\section*{Oxide growth with first-order loss of atomic oxygen}

\subsection*{Model and result}

A planar oxide of thickness $X(t)$ grows on silicon in ozone at constant temperature, starting from $X=0$ at $t=0$. The ozone is taken to supply atomic oxygen at the outer surface, and these O atoms are the oxidant of the model. The depth $x$ is measured from the outer surface, so the silicon interface lies at $x=X$. New oxide forms at the interface, which leaves the existing oxide at rest in this coordinate. Five positive constants define the model:
\begin{itemize}
\item $C_0$, the concentration of mobile O atoms just inside the outer surface;
\item $D$, their diffusivity in the oxide;
\item $k_r$, the rate at which each mobile atom is lost inside the oxide;
\item $k_s$, the interface reaction velocity, so that a concentration $C$ at the interface gives a reacting flux $k_sC$;
\item $N$, the number of O atoms incorporated per unit volume of oxide.
\end{itemize}
A lost atom is taken to add no thickness and to take no further part in the oxidation. Transport is treated as quasi-steady: the flux is calculated at fixed $X$ and then used to advance the interface.

The constants combine into a decay length, a dimensionless interface reactivity and a time scale:
\begin{equation}
L=\sqrt{\frac{D}{k_r}},\qquad \beta=\frac{k_sL}{D},\qquad \tau=\frac{NL}{k_sC_0}.
\label{eq:scales}
\end{equation}
Both derivations below lead to the growth law
\begin{equation}
t=\frac{N}{k_sC_0}\left[L\sinh\frac{X}{L}+\frac{k_sL^2}{D}\left(\cosh\frac{X}{L}-1\right)\right].
\label{eq:law}
\end{equation}
The first solves for a concentration profile. The second follows the fate of single atoms and adds up the times needed to build successive layers.

\subsection*{Route 1: the concentration profile}

By Fick's law the flux toward the silicon is $-D\,\partial C/\partial x$. The balance of mobile atoms in a thin slice, with loss $k_rC$ per unit volume, is then
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-k_rC .
\label{eq:balance}
\end{equation}
In the steady state this becomes $C''=C/L^2$, where a prime means $d/dx$. The gas fixes the concentration at the outer surface, and the flux arriving at the interface equals the flux that reacts there:
\begin{equation}
C(0)=C_0,\qquad -DC'(X)=k_sC(X).
\label{eq:bc}
\end{equation}
Write the general solution in terms of the distance from the interface,
\begin{equation}
C(x)=C_i\cosh\frac{X-x}{L}+C_1\sinh\frac{X-x}{L},
\end{equation}
so that $C_i=C(X)$. The interface condition reads $DC_1/L=k_sC_i$, which gives $C_1=\beta C_i$. The surface condition then fixes $C_i$, and the profile is
\begin{equation}
C(x)=C_0\,\frac{\cosh[(X-x)/L]+\beta\sinh[(X-x)/L]}{\cosh(X/L)+\beta\sinh(X/L)} .
\end{equation}
The flux that makes oxide is the one consumed at the interface:
\begin{equation}
F(X)=k_sC_i=\frac{k_sC_0}{\cosh(X/L)+\beta\sinh(X/L)} .
\label{eq:flux}
\end{equation}
An added thickness $dX$ takes $N\,dX$ atoms per unit area, so $N\,dX/dt=F$. Separating the variables gives
\begin{equation}
t=\frac{N}{k_sC_0}\int_0^X\left(\cosh\frac{y}{L}+\beta\sinh\frac{y}{L}\right)dy
=\tau\left[\sinh\frac{X}{L}+\beta\left(\cosh\frac{X}{L}-1\right)\right].
\label{eq:scaled}
\end{equation}
With $\beta L=k_sL^2/D$, this is Eq.~\eqref{eq:law}.

\subsection*{Route 2: the fate of a hopping atom}

\paragraph{Rules of the walk.}
Represent the oxide by planes $j=0,1,\dots,n$ with spacing $a$. Plane $0$ is a reservoir that the gas holds at $aC_0$ atoms per unit area, and plane $n$ is the interface. An atom hops to each neighbouring plane at rate $\Gamma$ and is lost at rate $k_r$ on each of the planes $1$ to $n$. On plane $n$ it has no forward hop and instead reacts with the silicon at rate $w$.

A free walk has the mean square displacement $2\Gamma a^2t$, which defines $D$ through $2Dt$. A plane at concentration $C$ holds $aC$ atoms per unit area, so the interface consumes the flux $waC$. The rates therefore correspond to
\begin{equation}
D=\Gamma a^2,\qquad k_s=wa .
\label{eq:map}
\end{equation}

\paragraph{Probability of making oxide.}
Let $p_j$ be the probability that an atom now on plane $j$ reacts with the silicon before it is lost or returns to the reservoir. By this definition $p_0=0$. Each possible next event occurs with a probability equal to its rate divided by the sum of the rates. A hop to plane $k$ leads to success with probability $p_k$, a loss with probability $0$ and a reaction with probability $1$. Summing over the next event gives
\begin{equation}
(2\Gamma+k_r)\,p_j=\Gamma\,(p_{j-1}+p_{j+1}),\qquad 1\le j<n,
\label{eq:step}
\end{equation}
and at the interface
\begin{equation}
(\Gamma+k_r+w)\,p_n=\Gamma p_{n-1}+w .
\label{eq:last}
\end{equation}
Since $\sinh[(j-1)\theta]+\sinh[(j+1)\theta]=2\cosh\theta\,\sinh j\theta$, the solution of Eq.~\eqref{eq:step} with $p_0=0$ is $p_j=P\sinh j\theta$, provided that $\cosh\theta=1+k_r/(2\Gamma)$. By Eqs.~\eqref{eq:scales} and \eqref{eq:map}, this condition is
\begin{equation}
2\sinh\frac{\theta}{2}=\frac{a}{L}.
\label{eq:theta}
\end{equation}
Insert the solution into Eq.~\eqref{eq:last} and use the same identity to remove $\sinh[(n-1)\theta]$. The amplitude follows as
\begin{equation}
P=\frac{w}{\Gamma\left(\sinh[(n+1)\theta]-\sinh n\theta\right)+w\sinh n\theta}.
\end{equation}

\paragraph{Flux.}
The reservoir launches $\Gamma aC_0$ atoms per unit area and time onto plane $1$, and the fraction $p_1=P\sinh\theta$ of them makes oxide. Two identities simplify this product and the sum that follows:
\begin{equation}
\begin{aligned}
\sinh[(n+1)\theta]-\sinh n\theta&=\frac{a}{L}\cosh[(n+\tfrac12)\theta],\\
\cosh[(n+\tfrac12)\theta]-\cosh[(n-\tfrac12)\theta]&=\frac{a}{L}\sinh n\theta .
\end{aligned}
\label{eq:tele}
\end{equation}
With the first of them, $\sinh\theta=(a/L)\cosh(\theta/2)$ and $w/\Gamma=\beta a/L$, the reacting flux is
\begin{equation}
F_n=\Gamma aC_0\,p_1=\frac{k_sC_0\cosh(\theta/2)}{\cosh[(n+\frac12)\theta]+\beta\sinh n\theta}.
\label{eq:latflux}
\end{equation}
On bare silicon the reservoir plane is itself the interface and the flux is $waC_0=k_sC_0$, so Eq.~\eqref{eq:latflux} also covers $n=0$.

\paragraph{Growth time.}
Advancing from $n$ to $n+1$ layers takes $Na$ atoms per unit area, and hence the time $Na/F_n$. In the sum of these times, Eq.~\eqref{eq:tele} turns each term into a difference, and the intermediate terms cancel. The time to grow $m$ layers is
\begin{equation}
t_m=\sum_{n=0}^{m-1}\frac{Na}{F_n}
=\tau\,\frac{\sinh m\theta+\beta\left(\cosh[(m-\frac12)\theta]-\cosh(\theta/2)\right)}{\cosh(\theta/2)} .
\label{eq:lattime}
\end{equation}
Now let $a\to0$ at fixed $D$, $k_s$, $k_r$ and $X=ma$. Equation~\eqref{eq:theta} gives $\theta\to0$ and $m\theta\to X/L$. The denominator tends to $1$, and $t_m$ tends to $\tau[\sinh(X/L)+\beta(\cosh(X/L)-1)]$, which is again Eq.~\eqref{eq:law}.

\subsection*{Thickness as a function of time}

Put $s=t/\tau$ and $z=e^{X/L}$. Equation~\eqref{eq:scaled} becomes the quadratic $(1+\beta)z^2-2(s+\beta)z+\beta-1=0$. The root with $z=1$ at $s=0$ gives
\begin{equation}
X=L\ln\frac{s+\beta+\sqrt{s^2+2\beta s+1}}{1+\beta}.
\label{eq:explicit}
\end{equation}
Without loss, $L\to\infty$ at fixed $X$, and expanding the hyperbolic functions in Eq.~\eqref{eq:law} leaves the linear-parabolic (Deal--Grove) law
\begin{equation}
X^2+\frac{2D}{k_s}X=\frac{2DC_0}{N}\,t .
\label{eq:dg}
\end{equation}
For $X\gg L$, both hyperbolic functions approach $e^{X/L}/2$ and growth becomes logarithmic:
\begin{equation}
X\simeq L\ln\frac{t}{t_0},\qquad t_0=\frac{(1+\beta)\tau}{2}=\frac{NL}{2C_0}\left(\frac{1}{k_s}+\frac{L}{D}\right).
\label{eq:log}
\end{equation}
In this regime the slope of $X$ against $\ln t$ is $L$, while $C_0$, $k_s$ and $N$ set the offset through $t_0$. At any thickness, $C_0$ and $t$ enter Eq.~\eqref{eq:law} as the product $C_0t$, so doubling the radical supply has the same effect as doubling the time.

\subsection*{Example: ozone oxidation at 600\,$^\circ$C}

Consider a model oxide with the assumed values $L=1.5$~nm, $D=10^{-8}\ \mathrm{cm^2/s}$, $k_s=0.1$~cm/s, $C_0=2 \times 10^{15}\ \mathrm{cm^{-3}}$ and $N=4.5 \times 10^{22}\ \mathrm{cm^{-3}}$. The temperature enters through these parameters, and the results below belong to the model. They are $k_r=4.44 \times 10^{5}\ \mathrm{s^{-1}}$, $\beta=1.5$, $\tau=33.75$~s, $t_0=42.2$~s and the following thicknesses in nm.

\begin{center}
\begin{tabular}{rccc}
\hline
$t$ (s) & Full law, Eq.~\eqref{eq:explicit} & No loss, Eq.~\eqref{eq:dg} & Logarithmic, Eq.~\eqref{eq:log}\\
\hline
60 & 1.40 & 1.52 & 0.53\\
600 & 4.10 & 6.37 & 3.98\\
1800 & 5.67 & 11.69 & 5.63\\
6000 & 7.45 & 22.12 & 7.44\\
\hline
\end{tabular}
\end{center}

At the longest time the loss has cut the thickness to less than half the loss-free value, and the logarithmic form is within one percent of the full law. In the logarithmic regime a tenfold time adds $L\ln10=3.45$~nm, and doubling $C_0$ adds $L\ln2=1.04$~nm.

The plot below shows the three thicknesses against time on a logarithmic axis, for $L=1.5$~nm, $\beta=1.5$ and $\tau=33.75$~s. The full law follows the loss-free curve while $X$ is small compared with $L$ and falls increasingly below it once $X$ exceeds $L$. It then approaches from above the straight line $L\ln(t/t_0)$, which crosses zero at $t_0=42.2$~s and describes the growth only for $t\gg t_0$.

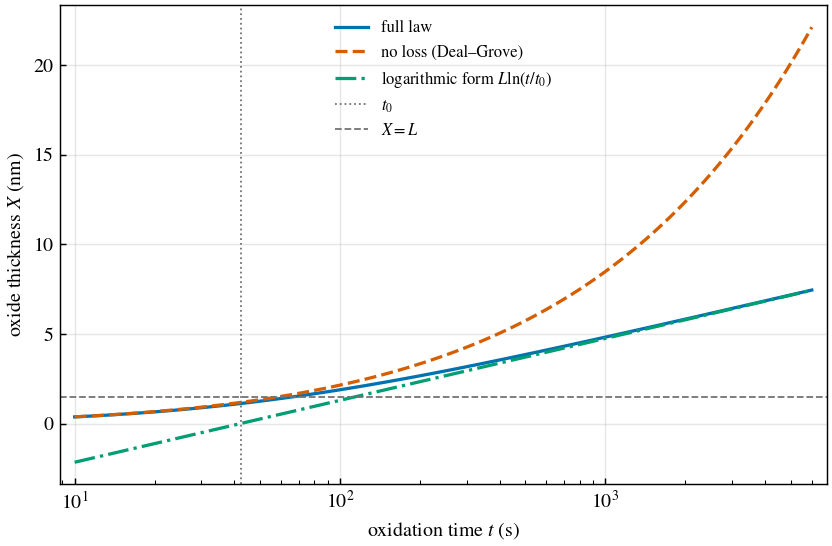

For a target of $X=6$~nm, Eq.~\eqref{eq:law} gives 2253~s. Dividing the same thickness into $m=20$, $200$ and $2000$ layers, Eq.~\eqref{eq:lattime} gives 2097, 2239 and 2252~s, which approach the continuum time as the layers become thinner.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The film is planar and uniform, and its five constants do not change with depth or time. The surface concentration is independent of the flux drawn by the film. The atoms move without drift. Loss and interface reaction are both first order, so the loss sites are not used up and the rate of loss per atom does not depend on the other mobile atoms. Every atom that reacts at the interface is incorporated in the oxide.

\paragraph{Route 1.}
The oxide is a continuum in which Fick's law holds at every depth, with no mechanism of motion specified. The profile is assumed to relax before the interface flux changes. At fixed $X$, a departure $\delta C$ from the steady profile obeys Eq.~\eqref{eq:balance}, with $\delta C(0)=0$ and the interface condition of Eq.~\eqref{eq:bc}. Multiplying by $\delta C$ and integrating by parts gives
\begin{equation}
\frac12\frac{d}{dt}\int_0^X\delta C^2\,dx=-k_s\,\delta C(X)^2-\int_0^X\left[D\,(\delta C')^2+k_r\,\delta C^2\right]dx .
\end{equation}
The root-mean-square departure therefore decays at least as fast as $e^{-k_rt}$.

\paragraph{Route 2.}
Neither Fick's law nor a concentration profile is assumed. Instead, the atoms move independently by unbiased nearest-neighbour hops at constant rates, with no memory of earlier hops. Each layer is completed at the mean flux before the next begins. Passing from Eq.~\eqref{eq:lattime} to Eq.~\eqref{eq:law} takes the spacing to be small compared with both $L$ and $X$. The interface is assumed to stand still during the walk of one atom, whose mean duration is at most $1/k_r$ because the loss acts on every plane it visits.

\paragraph{The shared time scale.}
The time $1/k_r$ thus bounds both the decay time of the root-mean-square departure in Route 1 and the mean duration of a walk in Route 2. With $u=X/L$, Eq.~\eqref{eq:flux} and $N\,dX/dt=F$ give the fractional change of flux in the time $1/k_r$:
\begin{equation}
\epsilon=\frac{1}{k_r}\left|\frac{d\ln F}{dt}\right|
=\beta\,\frac{C_0}{N}\,\frac{\sinh u+\beta\cosh u}{(\cosh u+\beta\sinh u)^2}
\le\beta\max(1,\beta)\,\frac{C_0}{N}.
\end{equation}
The bound follows because $(\beta+\tanh u)/(1+\beta\tanh u)$ lies between $\beta$ and $1$, and $\cosh u+\beta\sinh u\ge1$. For the example the bound is $1.0 \times 10^{-7}$, so $\epsilon\ll1$ at every thickness.